# Limits and scaling of a linear crossing

**Lecturer:** Take two defect sites in a gate oxide that share one electron. This is a model: one lattice displacement $x$, one force constant $k$, and diabatic energies
$$W_{11}=\tfrac{k}{2}\left(x+\tfrac d2\right)^2,\qquad W_{22}=\tfrac{k}{2}\left(x-\tfrac d2\right)^2 .$$
Their difference is $W_{11}-W_{22}=sx$ with $s=kd$. The coupling $W_{12}=h$ is constant. The two diabatic states are real, orthonormal and have zero derivative coupling. I choose the direction of $x$ and the sign of one state so that $s>0$ and $h>0$.

**Student:** Before you solve anything, what can dimensions tell you?

**Lecturer:** $h$ is an energy, $s$ an energy per length, $x$ a length. They form one length without $x$, and one dimensionless group:
$$\ell=\frac{2h}{s},\qquad \xi=\frac{x}{\ell}.$$
The derivative coupling $F_{12}=\langle\phi_+|\partial_x\phi_-\rangle$ is an inverse length, so $F_{12}=f(\xi)/\ell$. Its peak must scale as $s/h$, its width as $h/s$, and its area over all $x$ must be a pure number.

**Student:** That leaves $f$ open.

**Lecturer:** Write the upper state as $\phi_+=(\cos t,\sin t)$ and the lower as $\phi_-=(-\sin t,\cos t)$. Diagonalisation requires $\tan 2t=2h/(sx)$, or $\cot 2t=\xi$ with $0<2t<\pi$. Since the diabatic states contribute no derivative, $F_{12}=-t'$. Differentiating $\cot 2t=\xi$ gives $-2t'/\sin^2 2t=1/\ell$, and $\sin^2 2t=1/(1+\xi^2)$. Hence
$$F_{12}=\frac{1}{2\ell}\,\frac{1}{1+\xi^2}=\frac{hs}{s^2x^2+4h^2},\qquad \Delta=\sqrt{s^2x^2+4h^2}=2h\sqrt{1+\xi^2},$$
where $\Delta$ is the adiabatic gap. The peak is $F_0=s/(4h)$, the full width at half maximum is $2\ell=4h/s$, and the area is $\pi/2$, because $t$ falls from $\pi/2$ to $0$. The minimum gap is $\Delta_0=2h$. Inverting,
$$h=\frac{\Delta_0}{2},\qquad s=2\Delta_0F_0 .$$

## Near and far from the crossing

**Student:** "Near" and "far" need a border. Where is it?

**Lecturer:** Expand in $\xi^2$ on one side and in $1/\xi^2$ on the other:

| Quantity | $\xi^2\ll1$ | $\xi^2\gg1$, $x>0$ |
|---|---|---|
| $F_{12}$ | $\dfrac{s}{4h}\left(1-\xi^2\right)$ | $\dfrac{h}{sx^2}\left(1-\dfrac{1}{\xi^2}\right)$ |
| $\Delta$ | $2h\left(1+\dfrac{\xi^2}{2}\right)$ | $sx\left(1+\dfrac{1}{2\xi^2}\right)$ |

For $x<0$ replace $x$ by its magnitude. The leading forms of $F_{12}$ meet at $x=\ell$, and so do those of $\Delta$. At that point the true coupling is half the common leading value, and the true gap is $\sqrt2$ times its own.

The full coupling follows the flat leading form near the crossing and the falling one far from it, and it rounds off the corner where they meet at $x=\ell$. Plotted on logarithmic axes is $F_{12}$ in units of its peak $F_0$ against $\xi$ for $x>0$; in these variables one curve serves every $h$ and $s$.

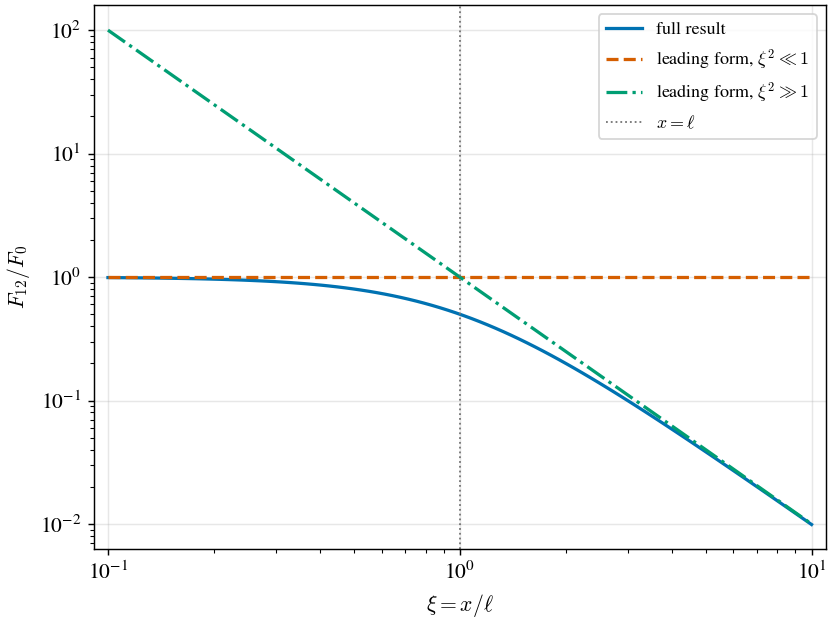

**Student:** I may vary $h$ instead of $x$. Surely stronger electronic coupling means stronger derivative coupling?

**Lecturer:** That depends on the regime. At fixed $x>0$,
$$F_{12}\simeq\frac{h}{sx^2}\left(1-\frac{4h^2}{s^2x^2}\right)\ \text{for small } h,\qquad F_{12}\simeq\frac{s}{4h}\left(1-\frac{s^2x^2}{4h^2}\right)\ \text{for large } h .$$
It rises, then falls. Setting $\partial F_{12}/\partial h=0$ puts the maximum at $h=sx/2$, with height $1/(4x)$. In $s$ the order is reversed: the second form holds for small $s$, the first for large $s$, and the maximum of the same height lies at $s=2h/x$.

**Student:** So as $h\to0$ the coupling disappears?

**Lecturer:** At each fixed $x\neq0$, yes. But the peak grows as $1/h$ while the width shrinks as $h$, and the area stays $\pi/2$ for every $h>0$. The mixing angle then turns within an ever shorter interval. In a window from $-X$ to $X$ the area is $\arctan(X/\ell)$, so the missing part is
$$\arctan\frac{\ell}{X}\simeq\frac{\ell}{X}-\frac{\ell^3}{3X^3}\qquad(X\gg\ell).$$

## When the coupling meets the wells

**Student:** You have a second length, $d$. Doesn't it spoil the scaling?

**Lecturer:** It leaves $F_{12}(x)$ alone, since $d$ enters through $s$. It does add a crossover for the lower surface,
$$E_-=\frac{kx^2}{2}+\frac{kd^2}{8}-\frac{\Delta}{2}.$$
Away from $x=0$, $E_-'=0$ requires $\Delta=s^2/(2k)=kd^2/2\equiv\lambda$. Because $\Delta>2h$ there, two minima exist when $2h<\lambda$, at
$$x=\pm\frac d2\sqrt{1-\frac{4h^2}{\lambda^2}}\simeq\pm\frac d2\left(1-\frac{2h^2}{\lambda^2}\right)\quad(2h\ll\lambda).$$
For $2h\ge\lambda$ there is one minimum, at $x=0$. The border $2h=\lambda$ is the same as $\ell=d/2$: the Lorentzian's half-width has reached the diabatic minima.

## Numbers for the model pair

**Student:** Give me numbers, then.

**Lecturer:** Let the made-up readings be a minimum gap of 100 meV and a peak of 20 Å⁻¹, and let the assumed force constant be 10 eV/Å². The inversion yields $h=$ 50 meV and $s=$ 4 eV/Å. From these:

- half-width $\ell=$ 0.0250 Å, full width 0.0500 Å;
- separation of the diabatic minima $d=s/k=$ 0.400 Å;
- $\lambda=$ 0.800 eV, which exceeds $2h$, so the lower surface has two minima, at $\pm$ 0.1984 Å.

At the diabatic minimum $x=d/2$ we have $\xi=$ 8. The full formula gives $F_{12}=$ 0.3077 Å⁻¹, the leading tail 0.3125 Å⁻¹, and the corrected tail 0.3076 Å⁻¹. A scan between the two diabatic minima misses 7.92 % of the area.

**Student:** My scan might miss $x=0$. Then both readings are wrong.

**Lecturer:** They are wrong in a related way. If you use $\Delta$ and $F_{12}$ from one displaced point, the inversion returns
$$h_{\rm app}=h\sqrt{1+\xi^2},\qquad s_{\rm app}=\frac{s}{\sqrt{1+\xi^2}} .$$
The product survives, since $F_{12}\Delta^2=hs$ at every $x$. For small $\xi$ the relative errors are $+\xi^2/2$ and $-\xi^2/2$. A displacement of 0.01 Å here gives $h_{\rm app}=$ 53.9 meV and $s_{\rm app}=$ 3.71 eV/Å.

## A coupling that is not constant

**Student:** My last objection: two readings cannot prove that $W_{12}$ is constant.

**Lecturer:** Correct. Let $W_{12}=h+gx$ with $g>0$. The same differentiation gives
$$F_{12}=\frac{hs}{s^2x^2+4(h+gx)^2}.$$
Completing the square in the denominator gives another Lorentzian, centred at $x_0=-4gh/(s^2+4g^2)$. From its peak and the minimum gap the inversion returns
$$s'=\sqrt{s^2+4g^2},\qquad h'=\frac{hs}{\sqrt{s^2+4g^2}} .$$

**Student:** Two different models with one curve?

**Lecturer:** One model in two bases. Rotate the diabatic pair by a constant angle $\beta$ with $\tan2\beta=2g/s$. A constant rotation creates no derivative coupling, and it moves the whole slope onto the diagonal. The new pair has slope $s'$ and constant coupling $h'$.

The regimes are set by $2g/s$:

- for $2g\ll s$: $s'\simeq s(1+2g^2/s^2)$ and $h'\simeq h(1-2g^2/s^2)$;
- for $2g\gg s$: $s'\simeq2g\left(1+\dfrac{s^2}{8g^2}\right)$ and $h'\simeq\dfrac{hs}{2g}\left(1-\dfrac{s^2}{8g^2}\right)$.

The leading forms meet at $2g=s$. So the gap and the peak height fix $h$ and $s$ once the diabatic basis is chosen to make the coupling constant.